\section*{Normalisation and overlap of permanents}

\subsection*{Premises and notation}

The wave function of $N$ identical bosons is unchanged when the coordinates of any two particles are exchanged. The coordinate $x$ of a particle stands for its position together with any internal label, and $\int dx$ includes the sum over that label. A square-integrable one-particle wave function is called an orbital. The overlap of two orbitals is $\langle f|g\rangle=\int f^*(x)g(x)\,dx$, and the overlap of two $N$-particle functions is the same integral over all $N$ coordinates. The squared norm of a function is its overlap with itself. The overlap of two normalised states is called an amplitude, and by the Born rule its squared modulus is the probability of finding one state when the system is in the other.

Fix $M$ orbitals $\phi_1,\dots,\phi_M$, called modes, that are orthonormal: $\langle\phi_k|\phi_l\rangle=\delta_{kl}$. An occupation $\mathbf n=(n_1,\dots,n_M)$ gives the number of particles in each mode, with $\sum_k n_k=N$ and $0!=1$. Its mode list $(l_1,\dots,l_N)$ names each mode as many times as it is occupied, in ascending order, so that $\mathbf n=(2,1)$ has the list $(1,1,2)$. A second occupation $\mathbf m$ of the same $N$ particles has the list $(k_1,\dots,k_N)$.

The permanent of an $N\times N$ matrix $B$ is
\begin{equation}\label{eq:per}
\operatorname{per}B=\sum_\sigma\prod_{i=1}^N B_{i\,\sigma(i)} ,
\end{equation}
where $\sigma$ runs through the $N!$ permutations of $1,\dots,N$. It is the sum that defines the determinant, with every sign taken as plus.

\subsection*{Problem 1. A symmetric function from any orbitals}

Take $N$ orbitals $f_1,\dots,f_N$, which may overlap or coincide. Form the matrix with the entry $f_i(x_j)$ in row $i$ and column $j$, and define
\begin{equation}
\Phi_f(x_1,\dots,x_N)=\operatorname{per}[f_i(x_j)] .
\end{equation}
Show that $\Phi_f$ is symmetric in the coordinates, independent of the order of the orbitals and linear in each orbital. For $N=2$, find its squared norm for two different modes and for one mode taken twice.

\textbf{Solution.} In each term of Eq.~\eqref{eq:per}, sort the factors by column in place of row. This turns $\prod_i B_{i\,\sigma(i)}$ into $\prod_j B_{\sigma^{-1}(j)\,j}$. As $\sigma$ runs through all permutations, so does its inverse. A matrix and its transpose therefore have the same permanent, and
\begin{equation}\label{eq:expand}
\Phi_f=\sum_\sigma\prod_{j=1}^N f_{\sigma(j)}(x_j) .
\end{equation}
Reordering the columns by a permutation $\tau$ replaces $\sigma$ by $\tau\sigma$ in Eq.~\eqref{eq:per}. This again runs through all permutations, so the sum is unchanged. By transposition the same holds for rows. Columns belong to coordinates and rows to orbitals, which proves the first two statements. Each term contains one factor from each row, which proves linearity.

For $N=2$ the function is $f_1(x_1)f_2(x_2)+f_2(x_1)f_1(x_2)$. With two different modes the two terms are orthonormal, and the squared norm is $2$. With the mode $\phi_1$ taken twice the function is $2\phi_1(x_1)\phi_1(x_2)$, and the squared norm is $4$. The normalisation factor must therefore depend on the occupation as well as on $N$.

\subsection*{Problem 2. The overlap of two permanents}

For two sets of orbitals $f_1,\dots,f_N$ and $g_1,\dots,g_N$, with no orthogonality required, reduce $\langle\Phi_f|\Phi_g\rangle$ to one-particle overlaps. Then normalise the two-boson state made from two normalised orbitals whose overlap is $s$.

\textbf{Solution.} Define the overlap matrix $S_{ij}=\langle f_i|g_j\rangle$ and insert Eq.~\eqref{eq:expand} for both functions. In every term each coordinate occurs in one factor $f^*$ and one factor $g$, so the $N$-fold integral splits into $N$ single integrals:
\begin{equation}
\langle\Phi_f|\Phi_g\rangle=\sum_\sigma\sum_\tau\prod_{j=1}^N S_{\sigma(j)\,\tau(j)} .
\end{equation}
Hold $\sigma$ fixed and label the factors by $i=\sigma(j)$. The product becomes $\prod_i S_{i\,\rho(i)}$ with $\rho=\tau\sigma^{-1}$. As $\tau$ runs through all permutations, so does $\rho$, and the sum over $\tau$ is $\operatorname{per}S$. This value is the same for each of the $N!$ choices of $\sigma$, so
\begin{equation}\label{eq:overlap}
\langle\Phi_f|\Phi_g\rangle=N!\,\operatorname{per}S .
\end{equation}

For the two-boson state take $g_i=f_i$. The matrix $S$ has the diagonal entries $1$ and the off-diagonal entries $s$ and $s^*$, so $\operatorname{per}S=1+|s|^2$. The normalised state is
\begin{equation}\label{eq:pair}
\Psi=\frac{f_1(x_1)f_2(x_2)+f_2(x_1)f_1(x_2)}{\sqrt{2(1+|s|^2)}} .
\end{equation}
The squared norm $2(1+|s|^2)$ of the numerator takes the values $2$ and $4$ of Problem 1 at $s=0$ and $s=1$.

\subsection*{Problem 3. The normalised occupation states}

Let $\Phi_{\mathbf n}=\operatorname{per}[\phi_{l_i}(x_j)]$ be the permanent built from the mode list of $\mathbf n$. Normalise it, and show that the normalised states form an orthonormal basis for $N$ bosons in the $M$ modes. Write out the state with $\mathbf n=(2,1)$.

\textbf{Solution.} Apply Eq.~\eqref{eq:overlap} to $\Phi_{\mathbf m}$ and $\Phi_{\mathbf n}$. The entry $S_{ij}$ is $1$ if $k_i=l_j$ and $0$ otherwise. A term of $\operatorname{per}S$ is therefore $1$ if its permutation pairs every entry of one list with an equal entry of the other, and $0$ otherwise. The permanent counts these pairings.

If $\mathbf m\ne\mathbf n$, some mode occurs a different number of times in the two lists, and no pairing exists. If $\mathbf m=\mathbf n$, the $n_k$ copies of mode $k$ can be paired in $n_k!$ ways, independently for each mode. Hence
\begin{equation}
\langle\Phi_{\mathbf m}|\Phi_{\mathbf n}\rangle=\delta_{\mathbf m\mathbf n}\,N!\prod_k n_k! ,
\end{equation}
and the orthonormal states are
\begin{equation}\label{eq:state}
\boxed{\Psi_{\mathbf n}=\frac{\operatorname{per}[\phi_{l_i}(x_j)]}{\sqrt{N!\prod_k n_k!}}}
\end{equation}

To see that they form a basis, expand any $N$-particle function built from the $M$ modes in products that contain one mode for each coordinate. A symmetric function equals its own average over the $N!$ permutations of the coordinates. That average turns each product into $\Phi_{\mathbf n}/N!$, where $\mathbf n$ counts the modes in the product. Every symmetric function of this kind is thus a combination of the $\Psi_{\mathbf n}$.

For $\mathbf n=(2,1)$ the six terms of the permanent consist of three different products, each occurring twice. The divisor is $\sqrt{3!\,2!}=2\sqrt3$. With the factors written in the order $x_1,x_2,x_3$,
\begin{equation}
\Psi_{(2,1)}=\frac{\phi_1\phi_1\phi_2+\phi_1\phi_2\phi_1+\phi_2\phi_1\phi_1}{\sqrt3} .
\end{equation}
The three products are orthonormal, so the squared norm is $1$.

\subsection*{Problem 4. Amplitudes under a one-body unitary}

Let $\hat U$ be a unitary operator on orbitals, that is, a linear operator that preserves overlaps and is invertible. Let it map each mode to a combination of the $M$ modes:
\begin{equation}
\hat U\phi_l=\sum_k U_{kl}\,\phi_k ,\qquad U_{kl}=\langle\phi_k|\hat U\phi_l\rangle .
\end{equation}
The column index of $U$ is the input and the row index is the output. The one-body unitary $\hat U_N$ applies $\hat U$ to each of the $N$ coordinates. Show that non-interacting particles evolve in this way, and find the amplitude $A_{\mathbf m\mathbf n}=\langle\Psi_{\mathbf m}|\hat U_N\Psi_{\mathbf n}\rangle$.

\textbf{Solution.} Without interaction, the Hamiltonian is a sum of $N$ copies of a one-particle Hamiltonian $H_1$, one for each coordinate. Take $H_1$ to be constant in time and to act within the $M$ modes. The copies commute, so the exponential of their sum is a product of $N$ factors $\hat U=\exp(-iH_1t/\hbar)$, which is $\hat U_N$.

In each term of Eq.~\eqref{eq:expand}, $\hat U_N$ replaces every orbital $f_i$ by $\hat Uf_i$. The result is again a permanent, built from the evolved orbitals. Its overlap with $\Phi_{\mathbf m}$ follows from Eq.~\eqref{eq:overlap}, with the overlap matrix
\begin{equation}
U[\mathbf m,\mathbf n]_{ij}=\langle\phi_{k_i}|\hat U\phi_{l_j}\rangle=U_{k_il_j} .
\end{equation}
This $N\times N$ matrix is made by taking row $k$ of $U$ a total of $m_k$ times and column $l$ a total of $n_l$ times. The row of an empty output mode and the column of an empty input mode drop out.

The factor $N!$ in Eq.~\eqref{eq:overlap} cancels the two factors $\sqrt{N!}$ from Eq.~\eqref{eq:state}, which leaves
\begin{equation}\label{eq:amp}
\boxed{A_{\mathbf m\mathbf n}=\frac{\operatorname{per}U[\mathbf m,\mathbf n]}{\sqrt{\prod_k m_k!\,\prod_k n_k!}}}
\end{equation}
The premises are identical bosons, orthonormal modes and a one-body unitary. Because $\hat U$ preserves one-particle overlaps, Eq.~\eqref{eq:overlap} also shows that the evolved state has norm $1$. The $\Psi_{\mathbf m}$ form a basis, so the probabilities $|A_{\mathbf m\mathbf n}|^2$ add up to $1$ when summed over $\mathbf m$.

\subsection*{Problem 5. The same amplitude from creation operators}

Define the creation operator $a_k^\dagger$ as the operator that raises $n_k$ by one in $\Psi_{\mathbf n}$ and multiplies the state by $\sqrt{n_k+1}$. Let $\Psi_0$ be the state without particles. Express $A_{\mathbf m\mathbf n}$ through a coefficient of a polynomial, and compare with Eq.~\eqref{eq:amp} for $\mathbf n=(2,1)$ and $\mathbf m=(3,0)$ or $(2,1)$.

\textbf{Solution.} Raising two different occupations gives the same factors in either order, so the creation operators commute. Filling the modes one particle at a time gives
\begin{equation}
a_{l_1}^\dagger\cdots a_{l_N}^\dagger\Psi_0=\sqrt{\textstyle\prod_k n_k!}\;\Psi_{\mathbf n}=\frac{\Phi_{\mathbf n}}{\sqrt{N!}} .
\end{equation}
The permanent is linear in each orbital and independent of their order. Replacing $\phi_l$ by $\sum_kU_{kl}\phi_k$ on the right is therefore the same as replacing $a_l^\dagger$ by $\sum_kU_{kl}a_k^\dagger$ on the left:
\begin{equation}
\hat U_N\Psi_{\mathbf n}=\frac{1}{\sqrt{\prod_l n_l!}}\prod_l\Bigl(\sum_kU_{kl}\,a_k^\dagger\Bigr)^{n_l}\Psi_0 .
\end{equation}
Commuting operators multiply out like ordinary variables $z_k$. Let $C_{\mathbf m\mathbf n}$ be the coefficient of $z_1^{m_1}\cdots z_M^{m_M}$ in $\prod_l(\sum_kU_{kl}z_k)^{n_l}$. The matching product of operators creates $\sqrt{\prod_k m_k!}\,\Psi_{\mathbf m}$, so
\begin{equation}\label{eq:poly}
A_{\mathbf m\mathbf n}=C_{\mathbf m\mathbf n}\sqrt{\frac{\prod_k m_k!}{\prod_k n_k!}} .
\end{equation}

For $\mathbf n=(2,1)$ the polynomial is $(U_{11}z_1+U_{21}z_2)^2(U_{12}z_1+U_{22}z_2)$. The coefficient of $z_1^3$ is $U_{11}^2U_{12}$, and Eq.~\eqref{eq:poly} gives $\sqrt3\,U_{11}^2U_{12}$ for $\mathbf m=(3,0)$. In Eq.~\eqref{eq:amp} the matrix has three equal rows $(U_{11},U_{11},U_{12})$. Its permanent is $6U_{11}^2U_{12}$, and division by $\sqrt{3!\,2!}$ gives the same amplitude.

For $\mathbf m=(2,1)$ the permanent is
\begin{equation}
\operatorname{per}\begin{pmatrix}U_{11}&U_{11}&U_{12}\\U_{11}&U_{11}&U_{12}\\U_{21}&U_{21}&U_{22}\end{pmatrix}
=2U_{11}^2U_{22}+4U_{11}U_{12}U_{21} .
\end{equation}
Division by $\sqrt{2!\,2!}=2$ gives the coefficient of $z_1^2z_2$, as Eq.~\eqref{eq:poly} requires.

\subsection*{Problem 6. Two bosons at a splitter}

A splitter is any unitary on two modes. Its transfer probability $p=|U_{21}|^2$ is the probability that a single particle passes from mode 1 to mode 2, and it is called balanced if $p=1/2$. One boson enters in each mode. Find the probabilities $P_{20}$, $P_{11}$ and $P_{02}$ of the three output occupations.

\textbf{Solution.} The input list is $(1,2)$, and the output lists are $(1,1)$, $(1,2)$ and $(2,2)$. Equation~\eqref{eq:amp} gives
\begin{equation}\label{eq:three}
\begin{aligned}
A_{(2,0),(1,1)}&=\sqrt2\,U_{11}U_{12},\\
A_{(1,1),(1,1)}&=U_{11}U_{22}+U_{12}U_{21},\\
A_{(0,2),(1,1)}&=\sqrt2\,U_{21}U_{22}.
\end{aligned}
\end{equation}
In the middle line, the first term is the amplitude for both particles to stay, and the second is the amplitude for them to change places.

The first column of $U$ is a unit vector. The second is a unit vector orthogonal to it, which fixes it up to a phase. Every splitter can therefore be written with a real $\gamma$ and complex $u$ and $v$ as
\begin{equation}
U=e^{i\gamma}\begin{pmatrix}u&-v^*\\v&u^*\end{pmatrix},\qquad |v|^2=p,\quad |u|^2=1-p .
\end{equation}
The two terms are then $U_{11}U_{22}=e^{2i\gamma}(1-p)$ and $U_{12}U_{21}=-e^{2i\gamma}p$. Their opposite signs follow from unitarity. Taking squared moduli in Eq.~\eqref{eq:three} gives
\begin{equation}\label{eq:probs}
P_{11}=(1-2p)^2,\qquad P_{20}=P_{02}=2p(1-p) ,
\end{equation}
and the three probabilities add up to $1$.

At a balanced splitter the two terms cancel, whatever the phases of $u$ and $v$. The amplitude from $(1,1)$ to $(1,1)$ vanishes, and the two bosons leave together, in either mode with probability $1/2$. We call $P_{11}$ the coincidence probability.

\subsection*{Problem 7. Particles that differ in another coordinate}

Let the two modes describe two sites, and give each particle a further coordinate, called its label, on which the splitter does not act. The input orbitals are $\phi_1\chi_1$ and $\phi_2\chi_2$, with normalised label states whose overlap is $\eta=\langle\chi_1|\chi_2\rangle$. The detector counts particles at each site without reading the label. Find $P_{11}$.

\textbf{Solution.} Choose orthonormal label states $\chi_A$ and $\chi_B$ such that
\begin{equation}
\chi_1=\chi_A,\qquad \chi_2=\eta\,\chi_A+\sqrt{1-|\eta|^2}\,\chi_B .
\end{equation}
There are now four modes, $\phi_1\chi_A$, $\phi_2\chi_A$, $\phi_1\chi_B$ and $\phi_2\chi_B$, and the splitter has no matrix element between an $A$ mode and a $B$ mode. The input orbitals are orthogonal because $\phi_1$ and $\phi_2$ are, so Eq.~\eqref{eq:pair} applies with $s=0$. By linearity the input is $\eta$ times the state with $\phi_1\chi_A$ and $\phi_2\chi_A$ occupied, plus $\sqrt{1-|\eta|^2}$ times the state with $\phi_1\chi_A$ and $\phi_2\chi_B$ occupied.

These two parts contain different numbers of $B$ particles. They lead to different output occupations, so their probabilities add. The first part is the case of Problem 6 and has the coincidence probability $(1-2p)^2$.

The second part gives a coincidence through two outputs. For $\phi_1\chi_A$ and $\phi_2\chi_B$ occupied, the permanent is $U_{11}U_{22}$. For $\phi_2\chi_A$ and $\phi_1\chi_B$ occupied, it is $U_{21}U_{12}$. In each case the other term of the permanent is zero, since it would change a label. The two outputs are orthogonal states, and together they have the probability $(1-p)^2+p^2$. Weighting the parts by $|\eta|^2$ and $1-|\eta|^2$ gives
\begin{equation}\label{eq:label}
P_{11}=1-2p(1-p)\bigl(1+|\eta|^2\bigr) .
\end{equation}
Since $p(1-p)\le1/4$, the minimum lies at the balanced splitter and equals $(1-|\eta|^2)/2$. It is $0$ for equal labels and $1/2$ for orthogonal labels.

\subsection*{Problem 8. Two rubidium atoms in optical tweezers}

A neutral $^{87}$Rb atom consists of 87 nucleons and 37 electrons, an even number of fermions, so it is a boson. Two optical tweezers, which are traps formed by focused laser beams, hold one such atom each. In our model each tweezer supplies one of two orthonormal modes, the atoms do not interact, and their internal states and remaining motion are the same, so that $\eta=1$. From $t=0$ the atoms tunnel under the one-particle Hamiltonian
\begin{equation}
H_1=\begin{pmatrix}\Delta/2&-J\\-J&-\Delta/2\end{pmatrix} .
\end{equation}
Here $\Delta$ is the energy offset between the tweezers and $J>0$ is the tunnelling energy. We assume $J/h=250$~Hz, with $h=2\pi\hbar$, and all numerical results are those of this model.

(a) For $\Delta=0$, find the first time at which the coincidence probability vanishes.

(b) Let tweezer 1 lie higher by $d$, so that gravity causes the offset $\Delta=m_{\mathrm{Rb}}g_0d$ while $J$ is unchanged. With $m_{\mathrm{Rb}}=86.909$~amu and $g_0=9.81$~m/s$^2$, find the largest $d$ for which a zero still occurs. Evaluate the cases $d=150$~nm and $d=300$~nm.

\textbf{Solution.} Put $E=\sqrt{J^2+\Delta^2/4}$. The square of $H_1$ is $E^2$ times the unit matrix $\mathbf 1$, so the even and odd powers in the exponential series sum to
\begin{equation}
U=\cos\frac{Et}{\hbar}\,\mathbf 1-\frac{i}{E}\sin\frac{Et}{\hbar}\,H_1 .
\end{equation}
Tunnelling for a time $t$ is thus a splitter, and Eq.~\eqref{eq:probs} gives
\begin{equation}\label{eq:time}
p=\frac{J^2}{E^2}\sin^2\frac{Et}{\hbar},\qquad
P_{11}=\Bigl(1-\frac{2J^2}{E^2}\sin^2\frac{Et}{\hbar}\Bigr)^2 .
\end{equation}

(a) For $\Delta=0$ we have $E=J$ and $P_{11}=\cos^2(2Jt/\hbar)$. The first zero lies at
\begin{equation}
t_0=\frac{\pi\hbar}{4J}=\frac{h}{8J}=0.500\ \mathrm{ms} .
\end{equation}
The table follows from Eq.~\eqref{eq:probs}, and its last column from Eq.~\eqref{eq:label} for atoms in orthogonal internal states with the same $H_1$.

\begin{center}
\begin{tabular}{ccccc}
$t$ (ms) & $p$ & $P_{11}$ & $P_{20}=P_{02}$ & $P_{11}$ for $\eta=0$\\ \hline
0.25 & 0.146 & 0.500 & 0.250 & 0.750\\
0.50 & 0.500 & 0 & 0.500 & 0.500\\
0.75 & 0.854 & 0.500 & 0.250 & 0.750\\
1.00 & 1.000 & 1.000 & 0 & 1.000
\end{tabular}
\end{center}

At $t_0$ both atoms are found in the same tweezer. At $2t_0$ the transfer is complete, and each tweezer again holds one atom.

(b) A zero requires $p=1/2$, and the largest value of $p$ is $J^2/E^2$. The condition $J^2/E^2\ge1/2$ is equivalent to $|\Delta|/J\le2$, so the height tolerance is
\begin{equation}
|d|\le2\,\frac{J}{m_{\mathrm{Rb}}g_0}=234\ \mathrm{nm} .
\end{equation}
Within this tolerance the first zero lies at
\begin{equation}
t_1=\frac{\hbar}{E}\arcsin\frac{E}{J\sqrt{2}} .
\end{equation}
For $d=150$~nm the offset is $\Delta/h=320$~Hz. Stopping at $t_0$ leaves $P_{11}=0.0073$, and extending the time to $t_1=0.534$~ms restores the zero.

Outside the tolerance $p$ stays below $1/2$, and the minimum of $P_{11}$ occurs at the maximum of $p$:
\begin{equation}
P_{11}^{\min}=\Bigl(\frac{\Delta^2-4J^2}{\Delta^2+4J^2}\Bigr)^2 .
\end{equation}
For $d=300$~nm the offset is $\Delta/h=641$~Hz, and $P_{11}^{\min}=0.0592$.

The plot below shows $P_{11}$ against the tunnelling time at $J/h=250$~Hz, for three height differences with $\eta=1$ and for level tweezers with $\eta=0$. In level tweezers, atoms with equal labels reach zero at $t_0$, where atoms with orthogonal labels only fall to $1/2$. The height difference $d=150$~nm delays the first zero to $t_1$, while for $d=300$~nm, beyond the tolerance of 234~nm, the curve no longer reaches zero.

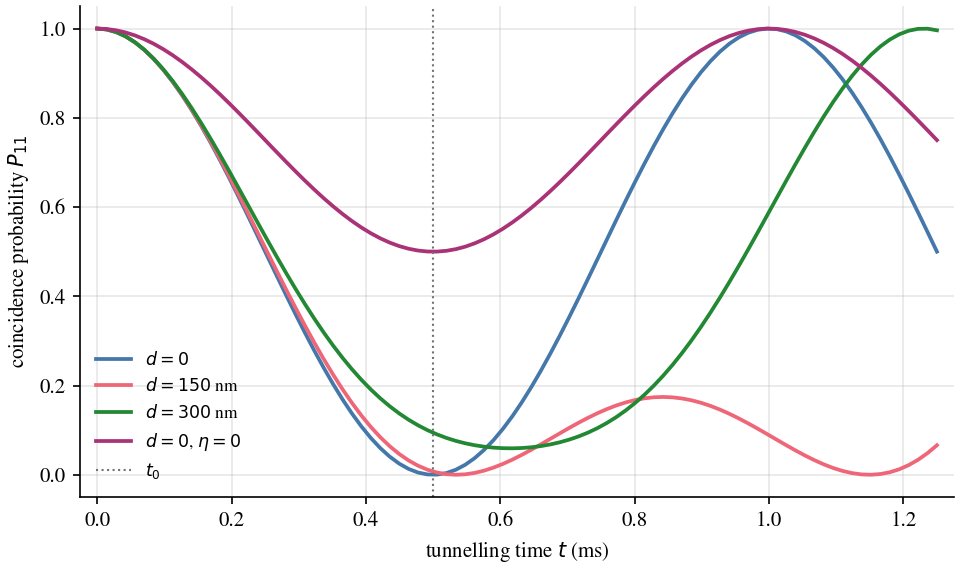

\subsection*{Problem 9. A temperature limit for the two atoms}

Take the tweezers of Problem 8 with $\Delta=0$, and let the atoms also vibrate along the beam axis. This motion is harmonic, separates from the tunnelling and has the same assumed frequency $f_z=5$~kHz in both tweezers. The atoms have the same internal state, and their vibrational levels are populated independently at the temperature $T=100$~nK. Find the coincidence probability at $t_0$, and the highest temperature at which it does not exceed $P_*=0.01$.

\textbf{Solution.} The vibrational level $\nu=0,1,2,\dots$ is a label in the sense of Problem 7. With Boltzmann's constant $k_B$, its probability in the Boltzmann distribution is
\begin{equation}
w_\nu=(1-q)\,q^\nu,\qquad q=e^{-hf_z/k_BT} .
\end{equation}
For a given pair of levels, the axial motion multiplies the two-atom state by a phase factor, which drops out of the probabilities. Equal levels have $|\eta|=1$ and different levels have $\eta=0$. The average of $|\eta|^2$ is therefore the probability that the levels agree, a geometric series:
\begin{equation}
\overline{|\eta|^2}=\sum_{\nu=0}^\infty w_\nu^2=\frac{(1-q)^2}{1-q^2}=\frac{1-q}{1+q} .
\end{equation}
Equation~\eqref{eq:label} is linear in $|\eta|^2$, so this average can be inserted directly. At $t_0$, Eq.~\eqref{eq:time} gives $p=1/2$, and
\begin{equation}
\overline{P_{11}}=\frac{1-\overline{|\eta|^2}}{2}=\frac{q}{1+q}=\frac{1}{e^{hf_z/k_BT}+1} .
\end{equation}
At $T=100$~nK each atom is in its lowest level with the probability $1-q=0.909$. The mean squared overlap is 0.834, and $\overline{P_{11}}=0.0832$, which exceeds $P_*$. The balanced splitter already minimises Eq.~\eqref{eq:label}, so a different tunnelling time cannot lower this value.

The averaged coincidence probability rises monotonically with $T$, from $0$ towards $1/2$. In this model the two $^{87}$Rb atoms therefore meet the requirement $\overline{P_{11}}\le P_*$ for
\begin{equation}
T\le\frac{hf_z}{k_B\ln(1/P_*-1)}=52.2\ \mathrm{nK} .
\end{equation}